# Quantum thermodynamic perturbation theory to second order

## Statement

A system with a finite number of states is in canonical equilibrium at temperature $T>0$, with $\beta=1/k_BT$. Its Hamiltonian is $H=H_0+\lambda V$, where $H_0$ and $V$ are Hermitian and $\lambda$ is real. Its free energy is $F(\lambda)=-\beta^{-1}\ln Z$, with $Z=\operatorname{Tr}e^{-\beta H}$, and $F_0=F(0)$. The orthonormal eigenstates $|n\rangle$ of $H_0$ have energies $E_n$, and $V_{nm}=\langle n|V|m\rangle$. Averages refer to the unperturbed ensemble:

$$w_n=e^{\beta(F_0-E_n)},\qquad \langle X\rangle=\sum_n w_nX_{nn},\qquad \operatorname{var}V=\langle V^2\rangle-\langle V\rangle^2 .$$

**Expansion.** The free energy is

$$F(\lambda)=F_0+\lambda F_1+\lambda^2F_2+O(\lambda^3),\qquad F_1=\langle V\rangle, \tag{1}$$

where $F_2=F_2^{\rm od}+F_2^{\rm d}$ has an off-diagonal and a diagonal part:

$$F_2^{\rm od}=-\frac12\sum_{n\ne m}|V_{nm}|^2\,\frac{w_n-w_m}{E_m-E_n},\qquad F_2^{\rm d}=-\frac\beta2\Big(\sum_n w_nV_{nn}^2-\langle V\rangle^2\Big). \tag{2}$$

The double sum runs over ordered pairs. For $E_m=E_n$ the quotient stands for its limit $\beta w_n$.

**Sign.** The second-order term is never positive:

$$-\tfrac12\beta\operatorname{var}V\le F_2\le0 . \tag{3}$$

**Peierls–Bogoliubov inequality.** For every real $\lambda$, whatever its size,

$$F(\lambda)\le F_0+\lambda\langle V\rangle . \tag{4}$$

**Classical limit.** When $\beta|E_m-E_n|\to0$ for all pairs of states coupled by $V$, $F_2$ takes the classical form $-\tfrac12\beta\operatorname{var}V$. At any temperature the difference obeys

$$0\le F_2+\tfrac12\beta\operatorname{var}V\le\frac{\beta^3}{24}\langle C^\dagger C\rangle,\qquad C=[H_0,V]. \tag{5}$$

## Proof

For finitely many states $Z$ is positive and analytic in real $\lambda$, so $F$ has a Taylor expansion. Duhamel's formula,

$$\frac{d}{d\lambda}e^{-\beta H}=-\int_0^\beta e^{-(\beta-\tau)H}\,V\,e^{-\tau H}\,d\tau ,$$

and the cyclic property of the trace give $Z'=-\beta\operatorname{Tr}(Ve^{-\beta H})$, where a prime denotes $d/d\lambda$. Hence $F'(0)=\langle V\rangle$. A second differentiation gives, at $\lambda=0$,

$$\frac{Z''}{Z}=\beta\sum_{n,m}|V_{nm}|^2K_{nm},\qquad K_{nm}=w_n\int_0^\beta e^{-\tau(E_m-E_n)}d\tau=\frac{w_n-w_m}{E_m-E_n}.$$

For equal energies, including $m=n$, the integral gives $K_{nm}=\beta w_n$. Since $F''=-\beta^{-1}[Z''/Z-(Z'/Z)^2]$,

$$F_2=\tfrac12F''(0)=-\frac12\sum_{n,m}|V_{nm}|^2K_{nm}+\frac\beta2\langle V\rangle^2 .$$

Separating the terms with $m=n$ yields (2).

For the inequalities, define $g(y)=\tanh y/y$ with $g(0)=1$, and $y_{nm}=\beta(E_m-E_n)/2$. The identity $(w_n-w_m)/(w_n+w_m)=\tanh y_{nm}$ turns the kernel into $K_{nm}=\tfrac12\beta(w_n+w_m)\,g(y_{nm})$. With $\delta V=V-\langle V\rangle$ and the symmetry in $n$ and $m$,

$$F_2=-\frac\beta2\sum_{n,m}w_n|\delta V_{nm}|^2\,g(y_{nm}). \tag{6}$$

The same sum without the factor $g$ equals $\operatorname{var}V$. Because $0<g\le1$, (3) follows, and $g\to1$ gives the classical limit.

Integrating $d\tanh y/dy=1-\tanh^2y\ge1-y^2$ shows that $1-g(y)\le y^2/3$. Inserted in (6), together with $\langle C^\dagger C\rangle=\sum_{n,m}w_n|V_{nm}|^2(E_m-E_n)^2$, this proves (5).

Finally, any $H_0+\lambda V$ can serve as the unperturbed Hamiltonian, so (3) implies $F''(\lambda)\le0$ for every $\lambda$. A concave function lies on or below its tangent at $\lambda=0$, which is (4).

## The two-level model

With one state, $F$ is linear in $\lambda$ and $F_2=0$. Two states are therefore the smallest number for which both parts of (2) can be nonzero. They are taken here from an anharmonic vibration.

### Definition

A diatomic vibration has reduced mass $\mu$, harmonic angular frequency $\omega$ and bond displacement $x$. In terms of the ladder operators, $q=a+a^\dagger=x\sqrt{2\mu\omega/\hbar}$. With $\varepsilon=\hbar\omega$ and energies counted from the harmonic ground state,

$$H_0=\varepsilon\,a^\dagger a,\qquad V=-Aq^3+Bq^4,\qquad A,B>0 .$$

The full anharmonicity corresponds to $\lambda=1$. Repeated use of $a|n\rangle=\sqrt n\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$ gives the nonzero elements, up to transposition:

$$\begin{aligned}
\langle n+1|q^3|n\rangle&=3(n+1)^{3/2},\\
\langle n+3|q^3|n\rangle&=\sqrt{(n+1)(n+2)(n+3)},\\
\langle n|q^4|n\rangle&=6n^2+6n+3,\\
\langle n+2|q^4|n\rangle&=(4n+6)\sqrt{(n+1)(n+2)},\\
\langle n+4|q^4|n\rangle&=\sqrt{(n+1)(n+2)(n+3)(n+4)}.
\end{aligned} \tag{7}$$

The model keeps the block $n=0,1$ of these matrices:

$$H=\begin{pmatrix}0&0\\0&\varepsilon\end{pmatrix}+\lambda\begin{pmatrix}u-d&v\\v&u+d\end{pmatrix},\qquad u=9B,\quad d=6B,\quad v=-3A .$$

The quartic term shifts the two levels, and the cubic term mixes them.

### Solution in closed form

For every real $\lambda$ the free energy of the model is

$$F(\lambda)=\frac\varepsilon2+\lambda u-\frac1\beta\ln(2\cosh\beta R),\qquad R=\sqrt{\Big(\frac\varepsilon2+\lambda d\Big)^2+\lambda^2v^2}. \tag{8}$$

With $\eta=\beta\varepsilon/2$ and $t=\tanh\eta$, its Taylor coefficients are

$$F_1=u-dt,\qquad F_2=-\frac{v^2t}{\varepsilon}-\frac\beta2d^2(1-t^2), \tag{9}$$

and, for the term in $\lambda^3$,

$$F_3=\frac{2v^2d\,t}{\varepsilon^2}-\frac{\beta v^2d\,(1-t^2)}{\varepsilon}+\frac{\beta^2d^3\,t(1-t^2)}{3}. \tag{10}$$

To derive these, note that the eigenvalues of $H$ are $\varepsilon/2+\lambda u\pm R$. The sum of their Boltzmann factors gives (8). The square root expands as

$$R=\frac\varepsilon2+\lambda d+\lambda^2\frac{v^2}{\varepsilon}-\lambda^3\frac{2v^2d}{\varepsilon^2}+O(\lambda^4).$$

At $R=\varepsilon/2$, the first three derivatives of $-\beta^{-1}\ln(2\cosh\beta R)$ with respect to $R$ are $-t$, $-\beta(1-t^2)$ and $2\beta^2t(1-t^2)$. Composing the two series gives (9) and (10).

### Comparison with the general statement

**Expansion.** The unperturbed weights are $w_0=(1+t)/2$ and $w_1=(1-t)/2$, so $\langle V\rangle=u-dt$. The ordered pairs $(0,1)$ and $(1,0)$ contribute equally to (2), which cancels the factor $\tfrac12$. The diagonal elements $u\mp d$ have variance $4w_0w_1d^2$. Thus

$$F_2^{\rm od}=-v^2\,\frac{w_0-w_1}{\varepsilon}=-\frac{v^2t}{\varepsilon},\qquad F_2^{\rm d}=-\frac\beta2d^2(1-t^2),$$

which are the two terms of (9). The first arises because mixing pushes the levels apart by equal amounts while the lower level has the larger weight. The second arises because the populations readjust to the first-order change $2\lambda d$ of the spacing. Both are negative, since $0<t<1$.

**Upper bound.** Equation (8) has $R\ge|\varepsilon/2+\lambda d|$. The function $\ln\cosh$ is even, convex and increasing for positive argument, so

$$\ln\cosh\beta R\ge\ln\cosh(\eta+\beta\lambda d)\ge\ln\cosh\eta+\beta\lambda d\,t .$$

Substitution in (8) gives $F\le F_0+\lambda(u-dt)$, which is (4), without any expansion in $\lambda$.

**Classical limit.** The model has

$$\operatorname{var}V=v^2+d^2(1-t^2),\qquad F_2=-\frac\beta2\big[v^2g(\eta)+d^2(1-t^2)\big].$$

The diagonal part has the classical form at every temperature. The off-diagonal part is reduced by the factor $g(\eta)$, which tends to 1 as $\beta\varepsilon\to0$. Here $\langle C^\dagger C\rangle=v^2\varepsilon^2$, so (5) reads

$$0\le\tfrac12\beta v^2\,[1-g(\eta)]\le\frac{\beta^3v^2\varepsilon^2}{24}. \tag{11}$$

In the opposite limit $T\to0$, $F_2$ tends to the second-order ground-state shift $-v^2/\varepsilon$, whereas $-\tfrac12\beta\operatorname{var}V$ diverges.

## Numbers at 2000 K

Energies are quoted as wavenumbers, that is, divided by $hc$. As a model of the N₂ stretching vibration, take the assumed round parameters $\varepsilon$ = 2400 cm⁻¹, $A$ = 50 cm⁻¹ and $B$ = 2.5 cm⁻¹. All results below belong to this model.

At 2000 K, $k_BT$ = 1390 cm⁻¹, $\eta$ = 0.863 and $t$ = 0.698, so that $w_0$ = 0.849 and $w_1$ = 0.151. The matrix parameters are $u$ = 22.5 cm⁻¹, $d$ = 15 cm⁻¹ and $v$ = −150 cm⁻¹. Equations (9) and (10) give $F_1$ = 12.031 cm⁻¹, $F_2$ = -6.585 cm⁻¹ and $F_3$ = 0.0301 cm⁻¹.

The table compares the closed form (8) with the expansion (1). The remainder is $r=F-F_0-\lambda F_1-\lambda^2F_2$, and energies are in cm⁻¹.

| $\lambda$ | $F-F_0$ from (8) | $\lambda F_1$ | $\lambda F_1+\lambda^2F_2$ | $r/\lambda^3$ |
|---|---|---|---|---|
| 0.1 | 1.137 | 1.203 | 1.137 | 0.0310 |
| 0.5 | 4.374 | 6.015 | 4.369 | 0.0348 |
| 1 | 5.486 | 12.031 | 5.446 | 0.0393 |
| 4 | -53.097 | 48.124 | -57.231 | 0.0646 |

In every row $F-F_0$ lies below $\lambda F_1$, as (4) requires. The last column approaches $F_3$ as $\lambda$ decreases, so the error of the second-order result is of third order. The remainders are positive, which shows that the sum through second order, unlike the first-order one, is not an upper bound on $F$.

The quantum reduction factor is $g(\eta)$ = 0.808. The classical form $-\tfrac12\beta\operatorname{var}V$ equals -8.135 cm⁻¹ and lies 1.55 cm⁻¹ below $F_2$. This difference is within the bound of 2.01 cm⁻¹ set by (11).

The passage from the ground-state shift to the classical limit appears when $-F_2$ from (9) and $\tfrac12\beta\operatorname{var}V$ are plotted against temperature for the two-level model, with $\varepsilon$ = 2400 cm⁻¹, $A$ = 50 cm⁻¹ and $B$ = 2.5 cm⁻¹ held fixed. The classical form lies above $-F_2$ throughout, as (3) requires, and the two curves merge at high temperature. Below the crossover at $\eta=1$, or $T$ = 1730 K, $-F_2$ levels off at $v^2/\varepsilon$ = 9.375 cm⁻¹, while the classical form keeps growing as $1/T$.

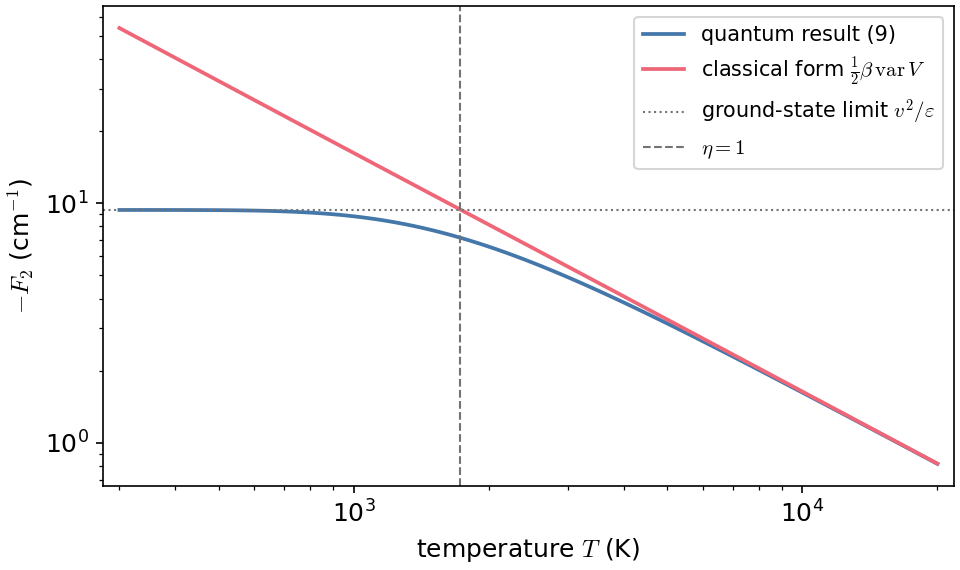

## Restoring the higher levels

The coefficients of the whole oscillator are defined by keeping the lowest $N$ levels in (1) and (2) and letting $N\to\infty$. The sums converge because the elements (7) grow as powers of $n$ while the weights fall geometrically. With $\kappa=\coth\eta$ the results are

$$\begin{aligned}
F_1&=3B\kappa^2,\\
F_2^{\rm od}&=-\frac{A^2}{\varepsilon}(15\kappa^2-4)-\frac{B^2}{\varepsilon}(51\kappa^3-9\kappa),\\
F_2^{\rm d}&=-\frac92\beta B^2(\kappa^2-1)(5\kappa^2-1).
\end{aligned} \tag{12}$$

For nondegenerate levels, exchanging $n$ and $m$ in the term with $w_m$ turns (2) into $F_2^{\rm od}=\sum_nw_nE_n^{(2)}$, with $E_n^{(2)}=\sum_{m\ne n}|V_{nm}|^2/(E_n-E_m)$. No term in $AB$ occurs, since $q^3$ changes $n$ by an odd number and $q^4$ by an even one. In terms of $z=2n+1$, the elements (7) give

$$V_{nn}=\frac{3B}{2}(z^2+1),\qquad E_n^{(2)}=-\frac{A^2}{2\varepsilon}(15z^2+7)-\frac{B^2}{2\varepsilon}(17z^3+67z).$$

Differentiating $\sum_ne^{-\eta z}=1/(2\sinh\eta)$ with respect to $\eta$ yields

$$\langle z\rangle=\kappa,\quad\langle z^2\rangle=2\kappa^2-1,\quad\langle z^3\rangle=6\kappa^3-5\kappa,\quad\langle z^4\rangle=24\kappa^4-28\kappa^2+5,$$

and inserting these moments gives (12).

By Bloch's theorem, the thermal distribution of $q$ in a harmonic oscillator is Gaussian, with variance $\langle q^2\rangle=\kappa$. Its fourth, sixth and eighth moments are $3\kappa^2$, $15\kappa^3$ and $105\kappa^4$, so

$$\operatorname{var}V=15\kappa^{3}A^2+96\kappa^{4}B^2 . \tag{13}$$

At 2000 K the two descriptions give, in cm⁻¹:

| Quantity | Two levels | All levels |
|---|---|---|
| $F_1$ | 12.031 | 15.397 |
| $F_2^{\rm od}$, cubic | -6.543 | -27.910 |
| $F_2^{\rm od}$, quartic | 0 | -0.357 |
| $F_2^{\rm d}$ | -0.042 | -0.197 |
| $F_2$ | -6.585 | -28.464 |
| $-\tfrac12\beta\operatorname{var}V$ | -8.135 | -40.585 |

Both columns satisfy (3). The couplings to and among the levels $n\ge2$ make the cubic term 4.27 times as large as in the two-level model. They reverse the sign of $F_1+F_2$, which becomes −13.1 cm⁻¹. Numerical diagonalisation of the lowest 30 levels at $\lambda=1$ gives $F-F_0$ = −11.8 cm⁻¹, which is also negative and lies below $F_1$, in agreement with (4).

The classical limit of the oscillator is $\hbar\to0$ at fixed $T$, $\mu$, $\omega$ and fixed potential as a function of $x$. Then $\varepsilon\propto\hbar$, $A\propto\hbar^{3/2}$, $B\propto\hbar^2$ and $\kappa\simeq2/(\beta\varepsilon)$, and (12) tends to

$$F_2^{\rm cl}=-\frac{60A^2}{\beta^2\varepsilon^3}-\frac{768B^2}{\beta^3\varepsilon^4}, \tag{14}$$

which is independent of $\hbar$. For the model at 2000 K, $F_2^{\rm cl}$ = −21.4 cm⁻¹, against the quantum value of −28.5 cm⁻¹. The quantum value is the lower of the two, so the lower bound in (3) requires the quantum variance (13).

In the classical canonical ensemble the harmonic potential $\varepsilon q^2/4$ makes $q$ Gaussian with variance $2/(\beta\varepsilon)$. The classical variance $\operatorname{var}_{\rm cl}V$ is therefore (13) with $\kappa$ replaced by $2/(\beta\varepsilon)$, and comparison with (14) gives

$$F_2^{\rm cl}=-\tfrac12\beta\operatorname{var}_{\rm cl}V .$$